\section*{Silicon MOSFET or IGBT: crossover voltage at fixed dissipation}

Let $P$ be the on-state power per unit active area, $J$ the current density and $V$ the blocking voltage. The MOSFET model has the resistance of its drift region alone. That region is uniformly doped with fully ionised donors of density $N$, and its mobility $\mu$ and critical field $E_c$ are constant. At breakdown the field falls linearly from $E_c$ to zero across the full thickness $W$, and the built-in voltage is omitted. The IGBT model has a constant drop $V_F$. Switching loss is left out.

With $q$ the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$, the area under the field gives $V=E_cW/2$, and Gauss's law gives $qNW=\varepsilon E_c$. Hence
\begin{equation}
W=\frac{2V}{E_c},\qquad N=\frac{\varepsilon E_c^2}{2qV},\qquad
R=\frac{W}{q\mu N}=\frac{4V^2}{\varepsilon\mu E_c^3},
\label{eq:R}
\end{equation}
where $R$ is the resistance times area.

\subsection*{A wrong attempt}

\textbf{This derivation is wrong.} The task is to find the blocking voltage at which the two switches are equal at dissipation $P$. A reference MOSFET with drop $V_r$ dissipates $P$ at
\begin{equation}
J_0=\frac{P}{V_r}.
\label{eq:J0}
\end{equation}
Run the IGBT and every other MOSFET at this same $J_0$, so that each of them also dissipates $P$. Equal drops then require $J_0R=V_F$, and the crossover is
\begin{equation}
V_w=\frac12\sqrt{\frac{V_FV_r\,\varepsilon\mu E_c^3}{P}}
\qquad\textbf{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

At $V_w$ both switches have the drop $V_F$ and carry $J_0$. Each therefore dissipates
\begin{equation}
J_0V_F=P\,\frac{V_F}{V_r},
\end{equation}
which differs from $P$ whenever $V_F\ne V_r$.

\subsection*{The faulty line}

The fault is the sentence that runs all switches at $J_0$ and claims dissipation $P$ for each. Equation~(\ref{eq:J0}) holds for the drop $V_r$. At a common current density, different drops give different dissipations.

\subsection*{The mended derivation}

Fix $P$ and let each switch set its own current density:
\begin{equation}
J_M=\sqrt{\frac{P}{R}},\qquad J_B=\frac{P}{V_F},
\end{equation}
for the MOSFET and the IGBT respectively. The switches are equal when $J_M=J_B$, that is, when $R=V_F^2/P$. With equation~(\ref{eq:R}),
\begin{equation}
V_x=\frac{V_F}{2}\sqrt{\frac{\varepsilon\mu E_c^3}{P}},
\qquad \frac{J_M}{J_B}=\frac{V_x}{V}.
\label{eq:Vx}
\end{equation}
At the same dissipation, the MOSFET carries more current below $V_x$ and the IGBT carries more above it.

\subsection*{The size of the error}

Take $P$ = 100~W/cm$^2$ and the compiled 300~K value $\varepsilon_r$ = 11.7 for silicon (Ioffe Institute). The assumed model parameters are $\mu$ = 1400~cm$^2$/(V\,s), $E_c$ = 2.5 × 10⁵~V/cm, $V_F$ = 1.2~V and $V_r$ = 0.3~V.

\begin{center}
\begin{tabular}{lcc}
 & Wrong & Mended \\
\hline
Crossover voltage (V) & 143 & 286 \\
Current density there (A/cm$^2$) & 333 & 83.3 \\
Dissipation there (W/cm$^2$) & 400 & 100 \\
\end{tabular}
\end{center}

Equations~(\ref{eq:wrong}) and~(\ref{eq:Vx}) give $V_w/V_x=\sqrt{V_r/V_F}$. In this model the wrong crossover is too low by 143~V, or 50\,\% of the mended value. Between $V_w$ and $V_x$ the wrong rule selects the IGBT, although the MOSFET carries more current at the stated dissipation.

The mended step, fixing $P$ and letting each switch set its own current density, is plotted as $J_M$ and $J_B$ against $V$, with $P$ held at 100~W/cm$^2$ and the material parameters and $V_F$ as above. The curves cross at $V_x$, whereas at $V_w$ the MOSFET still carries 2.0 times the current density of the IGBT.

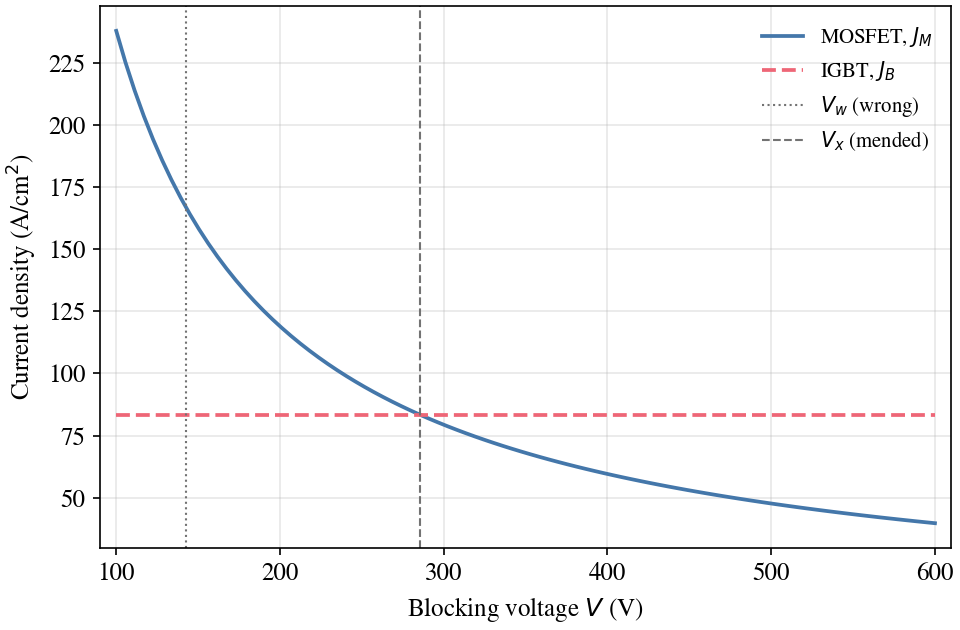

